# The ultimate distribution of zone refining

Dear Ingrid,

Suppose that repeated passes of a molten zone along a rod, all in the same direction, drive the solute profile to a limit. With end-zone corrections neglected, this limit is

$$
C(x)=A\,e^{Bx},\qquad k=\frac{BL}{e^{BL}-1},\qquad A=\frac{C_0BS}{e^{BS}-1}. \tag{1}
$$

Here $S$ is the length of the rod, $L$ that of the zone, $k$ the segregation coefficient and $C_0$ the mean solute concentration. The derivation is a solute count, followed by an argument that selects the exponential.

## Premises and conventions

1. The rod has uniform cross-section $a$ and extends from $x=0$ to $x=S$. The zone has length $L<S$ and moves towards increasing $x$. Its freezing face is at $x$ and its melting face at $x+L$.
2. Concentrations are numbers of solute atoms per volume. Solid and melt have equal density, so a zone of fixed length melts as much volume as it freezes.
3. The melt is fully mixed, solute does not diffuse in the solid, and no solute enters or leaves through the surface of the rod.
4. The solid that freezes has $k$ times the concentration of the melt. The coefficient $k$ is constant, with $0<k<1$.
5. The rod is solid before each pass. A pass begins with the melting of the segment from $0$ to $L$ and ends when the last melt has frozen at $S$.
6. The profile $C_n(x)$ after $n$ passes tends to a limit $C(x)$ as $n\to\infty$, and its integrals tend to those of $C$.

## The solute count in one pass

Consider pass $n+1$ at the moment when the freezing face is at $x$, with $0\le x\le S-L$. The zone has melted everything from $0$ to $x+L$, where the old profile $C_n$ applied. It has left behind solid from $0$ to $x$, where the new profile $C_{n+1}$ applies. Since no solute is lost, the melt contains

$$
a\left[\int_0^{x+L}C_n(y)\,dy-\int_0^{x}C_{n+1}(y)\,dy\right].
$$

The melt has volume $aL$ and, by premise 4, concentration $C_{n+1}(x)/k$. Its content is therefore also $aL\,C_{n+1}(x)/k$. Equating the two expressions gives

$$
C_{n+1}(x)=\frac{k}{L}\left[\int_0^{x+L}C_n(y)\,dy-\int_0^{x}C_{n+1}(y)\,dy\right]. \tag{2}
$$

Now let $n\to\infty$. By premise 6 both profiles become $C$, and the integrals from $0$ to $x$ cancel:

$$
C(x)=\frac{k}{L}\int_x^{x+L}C(y)\,dy. \tag{3}
$$

In words, the ultimate concentration at $x$ is $k$ times the mean ultimate concentration over the zone length ahead of it.

## What the neglect of the end zone means

Once the melting face has reached $S$, the zone shrinks. For $S-L<x<S$ its volume is $a(S-x)$, and it contains all solute that is not yet frozen. The same count then gives, in the limit,

$$
C(x)=\frac{k}{S-x}\int_x^{S}C(y)\,dy . \tag{4}
$$

To neglect end-zone corrections is to drop equation (4) and to use equation (3) for all $x\ge0$, as though the rod continued beyond $S$. The amount of solute is still that of the real rod, so

$$
\int_0^S C(x)\,dx=C_0S. \tag{5}
$$

## The exponent

Insert $C=Ae^{Bx}$ into equation (3). The integral is

$$
\int_x^{x+L}Ae^{By}\,dy=Ae^{Bx}\,\frac{e^{BL}-1}{B}.
$$

The factor $Ae^{Bx}$ cancels, and what remains is

$$
\frac{e^{BL}-1}{BL}=\frac1k , \tag{6}
$$

which is the second relation in (1). To see how many solutions it has, write $b=BL$ and define

$$
g(b)=\int_0^1e^{bu}\,du=\frac{e^b-1}{b},\qquad g(0)=1. \tag{7}
$$

For real $b$ the derivative $g'(b)=\int_0^1u\,e^{bu}\,du$ is positive, so $g$ increases strictly. It starts from $1$ at $b=0$ and grows without bound. Since $1/k>1$, the equation $g(b)=1/k$ has exactly one real root, and this root is positive. I call it $b_0$ and set $B=b_0/L$. The concentration therefore rises towards the end that freezes last.

## Why the oscillating solutions drop out

Equation (6) also admits complex roots, so the exponential needs a reason to stand alone. I look for $C$ among finite sums of exponentials $e^{bx/L}$. Exponentials with different exponents are linearly independent, so each $b$ in the sum must itself satisfy $g(b)=1/k$.

Let $b=\beta+i\omega$ be such a root with $\omega\neq0$. The phase of $e^{i\omega u}$ varies over the interval $0\le u\le1$, so the triangle inequality is strict:

$$
\frac1k=\left|\int_0^1e^{\beta u}e^{i\omega u}\,du\right|<\int_0^1e^{\beta u}\,du=g(\beta). \tag{8}
$$

Since $g(b_0)=1/k$ and $g$ increases, $\beta>b_0$. Every oscillating solution thus grows faster with $x$ than the real exponential.

Suppose the sum contains oscillating terms, and let $\beta_m$ be the largest real part among them. Divide $C(x)$ by $e^{\beta_mx/L}$. For large $x$ the quotient approaches a finite, nonzero sum $f(x)$ of sinusoids, none of them constant. Over long distances $f$ has mean zero, while the mean of $f^2$ is positive.

Such an $f$ must keep returning to values below some fixed negative number. To prove this, let $M$ be a bound on $|f|$, and suppose that for every $\varepsilon>0$ we had $f\ge-\varepsilon$ from some point on. Then $|f|\le f+2\varepsilon$ there, so the mean of $|f|$ would be at most $2\varepsilon$ and the mean of $f^2$ at most $2M\varepsilon$. As $\varepsilon$ can be chosen arbitrarily small, this contradicts the positive mean of $f^2$.

So $C(x)$ would become negative at some large $x$, which a concentration cannot do. The oscillating terms are excluded, and $C(x)=Ae^{Bx}$ remains.

## The amplitude

The solute count (5) now fixes $A$:

$$
C_0S=\int_0^SAe^{Bx}\,dx=\frac{A}{B}\left(e^{BS}-1\right)
\quad\Longrightarrow\quad
A=\frac{C_0BS}{e^{BS}-1}. \tag{9}
$$

This completes result (1).

The same total follows without using the shape of the profile in the last zone length. At $x=S-L$, equation (3) says that the last zone length contains $aL\,C(S-L)/k$ solute atoms. Add the content of the exponential up to $S-L$, divide by $a$, and use $L/k=(e^{BL}-1)/B$:

$$
\frac AB\left(e^{B(S-L)}-1\right)+\frac AB\left(e^{BL}-1\right)e^{B(S-L)}
=\frac AB\left(e^{BS}-1\right). \tag{10}
$$

Thus, if the profile is exponential up to $S-L$ and equation (3) holds at that point, $A$ does not depend on how the solute is spread within the last zone length.

## A direct check: one more pass

You can verify the result by sending another zone through a rod that already has the profile $Ae^{Bx}$. Let $y(x)$ be the profile it leaves, for $0\le x\le S-L$. Differentiating equation (2) gives

$$
\frac{dy}{dx}=\frac kL\left[Ae^{B(x+L)}-y(x)\right],\qquad
y(0)=\frac kL\int_0^LAe^{Bx}\,dx. \tag{11}
$$

By equation (6), the initial value is

$$
y(0)=A\,\frac{k\,(e^{BL}-1)}{BL}=A.
$$

Try the particular solution $Pe^{Bx}$. Equation (11) requires $BLP=k(Ae^{BL}-P)$, hence

$$
P=\frac{A\,k\,e^{BL}}{BL+k}.
$$

Equation (6) can be written $k\,e^{BL}=BL+k$, so $P=A$. The general solution is $y=Ae^{Bx}+De^{-kx/L}$, and $y(0)=A$ makes $D=0$. The new pass leaves the profile as it found it.

## What the formula tells you about a rod

**Growth per zone length.** From equation (6), the concentration rises over each length $L$ by the factor

$$
e^{BL}=1+\frac{BL}{k}. \tag{12}
$$

**The clean end.** In terms of $g$, the two relations in (1) have the same form:

$$
k=\frac1{g(BL)},\qquad \frac{A}{C_0}=\frac1{g(BS)}. \tag{13}
$$

Since $S>L$ and $g$ increases, $A<kC_0$. A first pass through a uniform rod gives $C_1(0)=kC_0$ by equation (2), so the ultimate concentration at the starting end lies below the one-pass value. At fixed $L$ and $k$, a longer rod gives a smaller $A/C_0$.

**The purified length.** The profile crosses the mean concentration where $Ae^{Bx_c}=C_0$, that is, at

$$
x_c=\frac1B\ln\frac{e^{BS}-1}{BS}. \tag{14}
$$

Because

$$
\frac{e^t-1}{t}=e^{t/2}\,\frac{\sinh(t/2)}{t/2}
$$

and $\sinh(t/2)>t/2$ for $t>0$, it follows that $x_c>S/2$. More than half of the rod ends up purer than the mean.

**The limit of no segregation.** As $k\to1$, equation (6) gives $B\to0$, and equation (9) gives $A\to C_0$. The profile becomes uniform.

## Arsenic in a silicon rod fifteen zones long

Take a model silicon rod doped with arsenic, with an assumed constant segregation coefficient $k=$ 0.3. The zone is 20 mm long and the rod 15 times as long, so $S=$ 300 mm. The mean arsenic concentration is $C_0=$ 10¹⁶ cm$^{-3}$. All premises above are taken to hold, including the absence of arsenic loss from the melt. The numbers below are those of this model.

First solve equation (6) for the exponent. Its positive root is $BL=$ 2.065, which gives $B=$ 0.103 mm$^{-1}$. By equation (12), the concentration grows by a factor of 7.88 per zone length.

Over the whole rod, $BS=$ 30.97. Equation (9) then gives $A/C_0=$ 1.10 × 10⁻¹², or $A=$ 1.10 × 10⁴ cm$^{-3}$. The profile takes these values:

| Position $x$ | $C(x)$ in cm$^{-3}$ |
|---|---|
| $0$ | 1.10 × 10⁴ |
| $5L$ | 3.35 × 10⁸ |
| $10L$ | 1.02 × 10¹³ |
| $S-L$ | 3.93 × 10¹⁶ |
| $S$ | 3.10 × 10¹⁷ |

By equation (14), the profile crosses $C_0$ at $x_c=$ 267 mm, or 13.3 zone lengths from the starting end. This point lies before the last zone length.

The ultimate concentration $C(x)$ from equation (1) is plotted on a logarithmic scale against position, for the coefficient of this rod and two larger ones, with $L=$ 20 mm, $S=$ 300 mm and $C_0=$ 10¹⁶ cm$^{-3}$ held fixed. A smaller $k$ gives a steeper line, a cleaner starting end and a crossing of $C_0$ farther along the rod. All three crossings lie before $S-L$, where the last zone length begins.

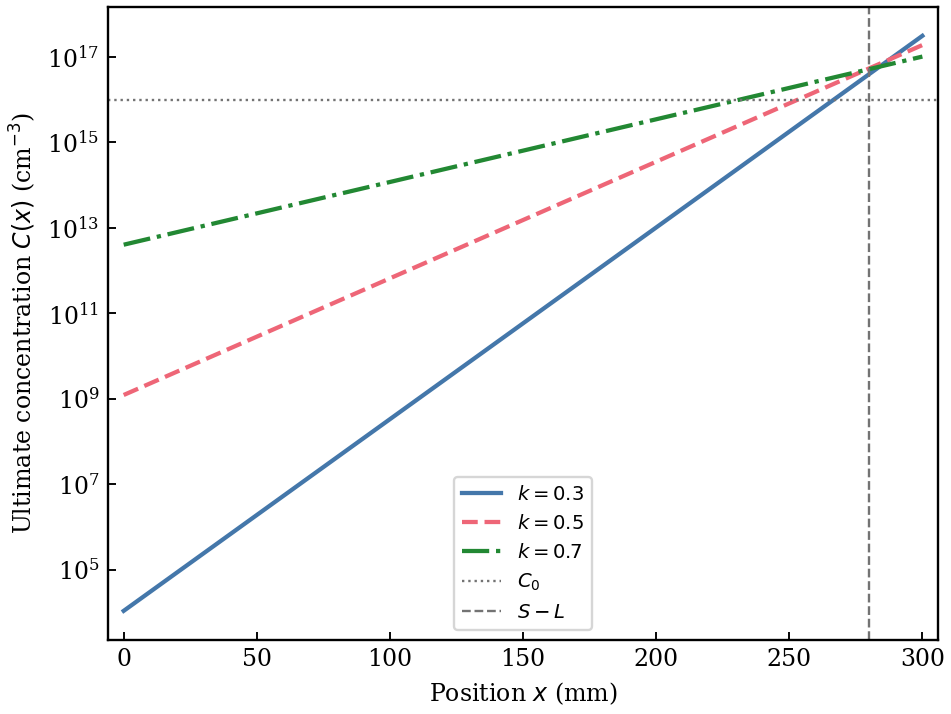

The share of all arsenic in the last zone length is the content $aL\,C(S-L)/k$ divided by the total $aC_0S$:

$$
\frac{L\,C(S-L)}{k\,C_0S}.
$$

It equals 87.3 %. If you cut off the last zone length, you therefore remove most of the arsenic in this model, and the remaining length $S-L$ has a mean concentration of 1.36 × 10¹⁵ cm$^{-3}$.

Yours,
Tomas